\textbf{Student:} I have readings, made for this exercise, from two DRAM designs with one spare per block. With $B_1=8$ blocks, the chip area is $A_1=60.5$~mm$^2$ and the yield is $Y_1=0.47$; with $B_2=64$, they are $A_2=63.8$~mm$^2$ and $Y_2=0.89$. Each yield comes from $n=2000$ chips, each area has standard error $\sigma_A=0.1$~mm$^2$, and all errors are independent. How can two designs locate the best block count?

\textbf{Lecturer:} Through a model. A chip has $B$ equal blocks with independent Poisson fault counts of mean $\lambda=L/B$. It works if no block has more faults than its $r\ge1$ private spares. Each block adds a fault-free overhead, a fraction $c$ of the base area $A_0$. All designs share $L$, $c$ and $A_0$, and chips per wafer vary inversely with area. Good chips per wafer, $G$, then follow from
\begin{equation}\label{model}
Y=\Bigl(e^{-\lambda}\sum_{k=0}^{r}\frac{\lambda^k}{k!}\Bigr)^{B},\qquad A=A_0(1+cB),\qquad G\propto\frac{Y}{A}.
\end{equation}
For small $\lambda$, a block fails with leading-order probability $\lambda^{r+1}/(r+1)!$. If $cB$ is also small, $-\ln G$ is, up to a constant,
\begin{equation}
f(B)=\frac{L^{r+1}}{(r+1)!\,B^r}+cB.
\end{equation}
Treat $B$ as continuous. Since $f$ is convex, $f'=0$ locates the peak of $G$:
\begin{equation}\label{opt}
B_*=L\left(\frac{r}{c\,(r+1)!}\right)^{1/(r+1)}.
\end{equation}

\textbf{Student:} Then $r=1$ gives $L=\sqrt{-2B\ln Y}$. But my designs return 3.48 and 3.86. Your model contradicts itself.

\textbf{Lecturer:} That shortcut underestimates $L$, because $\lambda-\ln(1+\lambda)<\lambda^2/2$. Without expansion, \eqref{model} gives
\begin{equation}
\ln Y=B\ln\Bigl(1+\frac LB\Bigr)-L,\qquad \frac{\partial\ln Y}{\partial L}=-\frac{\lambda}{1+\lambda}.
\end{equation}
The slope is negative, so each yield fixes one root: $L_1=4.00$ and $L_2=3.94$.

\textbf{Student:} Those still differ.

\textbf{Lecturer:} A yield has binomial variance $Y(1-Y)/n$. Propagating errors to first order, divide the error of $\ln Y$ by the slope's magnitude:
\begin{equation}
\sigma_L=\frac{1+\lambda}{\lambda}\sqrt{\frac{1-Y}{nY}}.
\end{equation}
The errors are 0.07 and 0.14, each larger than the difference. Weighting by inverse variances gives $L=3.98\pm0.06$.

\textbf{Student:} But the yields say nothing about $c$.

\textbf{Lecturer:} The areas do. Eliminating $A_0$, with $D=A_1B_2-A_2B_1$,
\begin{equation}
c=\frac{A_2-A_1}{D},\qquad dc=\frac{B_2-B_1}{D^2}\,(A_1\,dA_2-A_2\,dA_1).
\end{equation}
Hence $\sigma_c=\sigma_A(B_2-B_1)\sqrt{A_1^2+A_2^2}/D^2$, and $c=(0.0982\pm0.0044)\,\%$. For $r=1$, \eqref{opt} and its logarithmic differential give
\begin{equation}
B_*=\frac{L}{\sqrt{2c}},\qquad \Bigl(\frac{\sigma_{B_*}}{B_*}\Bigr)^2=\Bigl(\frac{\sigma_L}{L}\Bigr)^2+\Bigl(\frac{\sigma_c}{2c}\Bigr)^2,
\end{equation}
so $B_*=89.9\pm2.5$. The areas contribute more: 2.2\,\% against 1.6\,\% from the yields.

\textbf{Student:} You rejected the expansion for $L$, yet trust it for $B_*$?

\textbf{Lecturer:} The first design has $\lambda=0.50$; at $B_*$, $\lambda=0.044$ and $cB_*=0.088$. Setting $d\ln G/dB=0$ without expansion gives
\begin{equation}
\ln(1+\lambda)-\frac{\lambda}{1+\lambda}=\frac{c}{1+cB},
\end{equation}
with root $B=91.2$, within one standard error of $B_*$.

The yield per relative area, $Y/(1+cB)\propto G$, is plotted against $B$ together with your two designs and the approximation $e^{-f}$, for $r=1$ and the inferred $L=3.98$ and $c=0.0982\,\%$. The approximation falls well below the full model for few blocks, where $\lambda$ is not small, as in your first design, and again for many blocks, where $cB$ is not small. Near $B_*=89.9$ both are small, and the two curves nearly coincide in a broad peak.

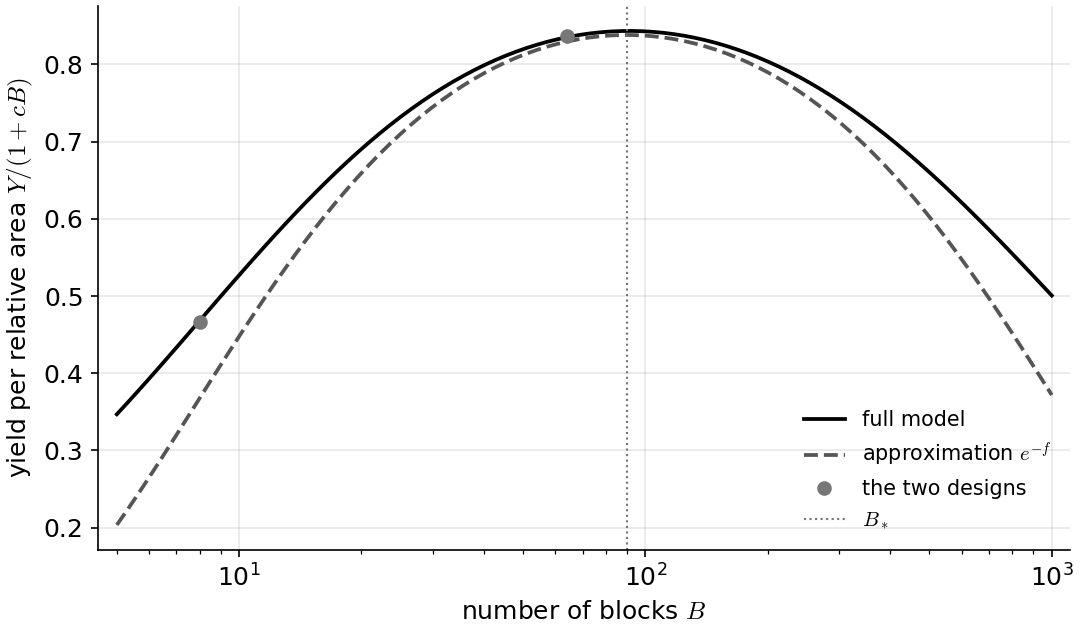

\textbf{Student:} An uncertain optimum still costs chips.

\textbf{Lecturer:} Only at second order. Building $B=xB_*$ raises $f$ by
\begin{equation}
f(xB_*)-f(B_*)=cB_*\frac{(x-1)^2}{x},
\end{equation}
so, in the approximation $G\propto e^{-f}$, overshooting the minimum of $f$ by one standard error loses 0.006\,\% of the good chips. Your readings were rounded from \eqref{model} with assumed values $L=4$, $c=0.001$ and $A_0=60$~mm$^2$; the inferred $L$ and $c$ each lie within one standard error of these.